Aspect-ratio criterion in plasma resist trimming

Statement

A resist line of height H and width W is trimmed in a plasma that lowers its top at the vertical rate a and moves each of its two sidewalls inward at the lateral rate b. Under premises P1 to P4 below, the aspect ratio A = H/W rises during the trim if and only if

H/W > A_c, where A_c = a/(2b).   (1)

At H/W = A_c the aspect ratio stays constant, and for H/W < A_c it falls. A line remains in the same one of these three cases throughout the trim, so the criterion can be applied to the initial height H₀ and width W₀. With A₀ = H₀/W₀, a line that has been trimmed to the width W has the aspect ratio

A = A_c + (A₀ − A_c) W₀/W.   (2)

If the trim is continued, a line with A₀ > A_c runs out of width while it still has height, and a line with A₀ < A_c runs out of height while it still has width. For A₀ = A_c both dimensions vanish together.

Premises and conventions

P1. The line is straight and uniform along its length. Its cross-section is a rectangle and stays a rectangle during the trim. W is the full width between the sidewalls, and H is measured from the floor on which the line stands.

P2. The top recedes along its normal at the rate a > 0. Each sidewall recedes along its normal at the rate b > 0, which is the same on both sides and at every height. Thus b is a rate per side, and both rates count removal of material as positive.

P3. The floor does not move.

P4. The rates a and b are constant in time.

The trim starts at t = 0, and the statements refer to the time interval in which H and W are both positive. Premises P3 and P4 are relaxed in separate sections after the proof.

Proof

Step 1. Motion of the boundaries. Let x be the coordinate across the line, with the left sidewall at x_L and the right sidewall at x_R. By P2 the walls move toward each other, with dx_L/dt = +b and dx_R/dt = −b. The width is W = x_R − x_L, so it loses material from both sides. By P2 and P3 the height changes through the motion of the top alone. Hence

dH/dt = −a,   dW/dt = −2b.   (3)

With the constant rates of P4 these equations integrate to

H = H₀ − at,   W = W₀ − 2bt.   (4)

Step 2. Rate of change of the aspect ratio. The quotient rule and Eq. (3) give

dA/dt = (W dH/dt − H dW/dt)/W² = (2bH − aW)/W².

Taking the factor 2bW out of the numerator leaves

dA/dt = (2b/W)(A − A_c).   (5)

Since b and W are positive, dA/dt has the sign of A − A_c. It is positive for A > A_c, zero for A = A_c and negative for A < A_c. These cases exclude one another and cover all possibilities, so each implication also holds in reverse. This proves the criterion at a given instant.

Dividing Eq. (5) by A gives the equivalent form

(1/A) dA/dt = 2b/W − a/H.   (6)

The first term on the right is the fractional rate of width loss, and the second is the fractional rate of height loss. The line therefore gains aspect ratio when it loses a larger fraction of its width than of its height per unit time. A line with H/W > A_c does so even if a exceeds 2b.

Step 3. A conserved length. To extend the criterion from one instant to the whole trim, define K = H − A_c W. By Eq. (3),

dK/dt = −a + 2b A_c = 0,

because A_c = a/(2b) is constant. Therefore K keeps its initial value:

K = H − A_c W = H₀ − A_c W₀ = W₀(A₀ − A_c).   (7)

In the plane with W as abscissa and H as ordinate, the state of the line moves along a straight path of slope A_c and intercept K. Equation (7) also gives A − A_c = K/W, which turns Eq. (5) into

dA/dt = 2bK/W².   (8)

The sign of dA/dt is the sign of the constant K, and this is the sign of A₀ − A_c. The aspect ratio thus rises strictly throughout the trim if A₀ > A_c and falls strictly throughout if A₀ < A_c. If A₀ = A_c, then K = 0 and H = A_c W at every moment, so the rectangle shrinks without changing its proportions. This completes the proof of criterion (1).

Step 4. Finite trim. Dividing Eq. (7) by W gives A − A_c = (A₀ − A_c)W₀/W, which is Eq. (2). Subtracting A₀ − A_c from both sides gives the net change

A − A₀ = (A₀ − A_c)(W₀ − W)/W.   (9)

Two consequences follow. First, the aspect ratio at a given final width depends on the rates through their ratio alone. Multiplying a and b by a common factor changes the trim time (W₀ − W)/(2b) and leaves the final shape unchanged. Second, the distance of A from A_c is multiplied by W₀/W, which exceeds 1 and grows during the trim. The state A = A_c is therefore unstable: an initial departure of either sign is amplified.

Step 5. End of the line. By Eq. (4) the width would reach zero at t_W = W₀/(2b) and the height at t_H = H₀/a. The line lasts until the earlier of these times, and their ratio is

t_H/t_W = 2bH₀/(aW₀) = A₀/A_c.   (10)

For A₀ > A_c the width vanishes first. As W tends to zero, Eq. (7) shows that H tends to K > 0, so A grows without bound. For A₀ < A_c the height vanishes first. Setting H = 0 in Eq. (7) gives the remaining width −K/A_c = W₀ − H₀/A_c > 0, so A tends to zero. For A₀ = A_c the two times coincide. All parts of the statement are now proved.

Smallest width under two limits

Suppose that the trimmed line must keep a height of at least H_min and an aspect ratio of at most A_max. Let the initial line satisfy both limits with a margin, so that 0 < H_min < H₀ and A_max > A₀.

By Eq. (7) the height at width W is H = H₀ − A_c(W₀ − W). The requirement H ≥ H_min is then equivalent to W ≥ W_H, where

W_H = W₀ − (H₀ − H_min)/A_c.   (11)

If K ≤ 0, the aspect ratio does not rise and stays below A_max, so W_H is the smallest permitted width. If K > 0, then A_max > A₀ > A_c, and the requirement A_c + K/W ≤ A_max is equivalent to W ≥ W_A, where

W_A = (H₀ − A_c W₀)/(A_max − A_c).   (12)

In this case the smallest permitted width is the larger of W_H and W_A.

Whatever the rates, a permitted line obeys W = H/A ≥ H_min/A_max. This bound is reached when the straight path of Step 3 passes through the point at which both limits hold with equality. The least width W_opt and the value A_opt of a/(2b) that leads to it are therefore

W_opt = H_min/A_max,   A_opt = (H₀ − H_min)/(W₀ − W_opt).   (13)

The denominator is positive because H_min < H₀ and A_max > A₀ imply W_opt < W₀. Inserting H₀ = A₀W₀ and H_min = A_max W_opt gives

A₀ − A_opt = W_opt(A_max − A₀)/(W₀ − W_opt) > 0.

The trim that reaches the least permitted width is thus one in which the line gains aspect ratio.

Rates that vary in time

Replace P4 by the premise that a and b are positive, continuously differentiable functions of time. Steps 1 and 2 still give Eqs. (3) and (5), so criterion (1) holds at each instant with the current values of H, W, a and b. Differentiating K = H − A_c W now gives

dK/dt = −a + 2b A_c − W dA_c/dt = −W dA_c/dt.

If the two rates vary in proportion, A_c and K are constant, and Eqs. (2), (7) and (9) remain valid.

For a varying ratio, let ΔH = ∫a dt and ΔW = 2∫b dt be the losses of height and width over the trim. Then

A − A₀ = (H₀ − ΔH)/(W₀ − ΔW) − H₀/W₀ = (A₀ − ΔH/ΔW) ΔW/W.   (14)

The line ends with a net gain of aspect ratio if and only if A₀ > ΔH/ΔW. This is criterion (1) with each rate replaced by its time average.

A receding floor

Keep P4 and replace P3 by the premise that the floor beside the line recedes at a constant rate f. Let the pedestal exposed beneath the resist have the same width as the resist, and let H denote the height of the whole ridge. Then dH/dt = −(a − f). Steps 2 and 3 make no use of the sign of a, so they hold with a − f in its place. The ridge gains aspect ratio if and only if

H/W > (a − f)/(2b).   (15)

For f ≥ a the right side is zero or negative, and every such ridge gains aspect ratio.

Rates from a neutral and an ion contribution

Return to P1 to P4, and let θ be the angle between the outward normal of a surface element and the upward vertical. Take as a model that the element recedes along its normal at the speed

v(θ) = k + s cos θ,   0 ≤ θ ≤ π/2.   (16)

Here k > 0 is an isotropic contribution from neutral species, equal on all faces. The term s cos θ, with s ≥ 0, is proportional to the flux that vertically incident ions deliver per unit area of the element. The top has θ = 0 and the sidewalls have θ = π/2, so a = k + s and b = k.

This law is consistent with the sharp corners required by P1. An upper corner moves inward at the rate b and downward at the rate a, so it retreats along the direction θ at the speed b sin θ + a cos θ. A plane of orientation θ laid through the corner would cut a facet if it receded faster than this. The corner speed minus the plane speed is

b sin θ + a cos θ − v(θ) = k(sin θ + cos θ − 1).

In the stated range sin θ and cos θ are non-negative and (sin θ + cos θ)² = 1 + sin 2θ ≥ 1. The difference is therefore non-negative, and no such plane overtakes the corner.

The critical aspect ratio of this model is A_c = (1 + s/k)/2, and criterion (1) becomes

s/k < 2A₀ − 1.   (17)

For isotropic trimming, s = 0, a line gains aspect ratio if and only if its height exceeds half its width. For such a line the ion contribution s_c = k(2A₀ − 1) holds the aspect ratio constant, and a larger one makes it fall.

Numerical illustration

A resist line patterned with 248 nm light is H₀ = 400 nm high and W₀ = 180 nm wide, so that A₀ = 2.22. It is to be trimmed to W₁ = 120 nm in a Cl₂–O₂ plasma. The plasma is represented by Eq. (16) with the assumed values k = 0.5 nm/s and s = 1.0 nm/s, and the floor is fixed. The results below belong to this model.

The rates are a = 1.50 nm/s and b = 0.500 nm/s, which give A_c = 1.50. Since A₀ > A_c, the line gains aspect ratio. In terms of Eq. (6), its initial fractional rate of width loss, 0.00556 s⁻¹, exceeds its initial fractional rate of height loss, 0.00375 s⁻¹.

The trim takes (W₀ − W₁)/(2b) = 60 s and leaves a height of 310 nm. Equation (2) gives a final aspect ratio of 2.58. If the trim were continued, the width would vanish at t_W = 180 s, before t_H = 267 s, with the height tending to K = 130 nm.

The table compares this trim with one at s = s_c and one at an assumed larger ion contribution of 2.5 nm/s. All three have the same k and final width, and hence the same duration.

s (nm/s) | a (nm/s) | A_c | final H (nm) | final A | aspect ratio
1.00 | 1.50 | 1.50 | 310 | 2.58 | rises
1.72 | 2.22 | 2.22 | 267 | 2.22 | constant
2.50 | 3.00 | 3 | 220 | 1.83 | falls

Finally, impose the assumed limits H_min = 200 nm and A_max = 3. For the rates of the first row, Eqs. (11) and (12) give W_H = 46.7 nm and W_A = 86.7 nm. The target width of 120 nm exceeds both and is permitted. Because W_A > W_H, the aspect-ratio limit is the one that ends further trimming, after 93.3 s and at a height of 260 nm. By Eq. (13), raising a/(2b) to 1.76, which corresponds to s = 1.26 nm/s, lets the line reach both limits together at the least permitted width of 66.7 nm.

The aspect ratio A from Eq. (2) is plotted against the remaining width W for the three rows of the table, s = 1.00, 1.72 and 2.50 nm/s, all with k = 0.5 nm/s. The trim runs from right to left, starting from A₀ = 2.22 at W₀ = 180 nm. For s = s_c the aspect ratio stays constant, while the other two curves depart from it ever more steeply as the line narrows, and the rising one reaches A_max at W_A = 86.7 nm.

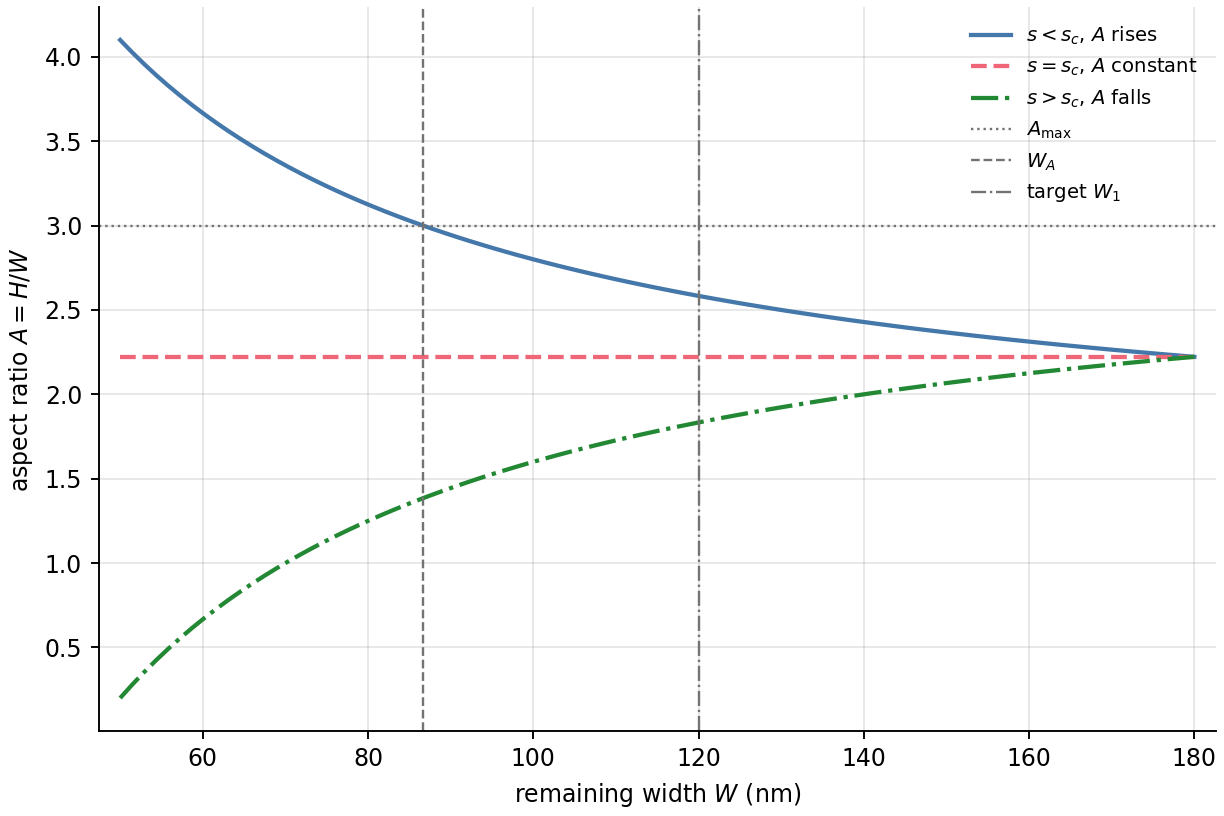

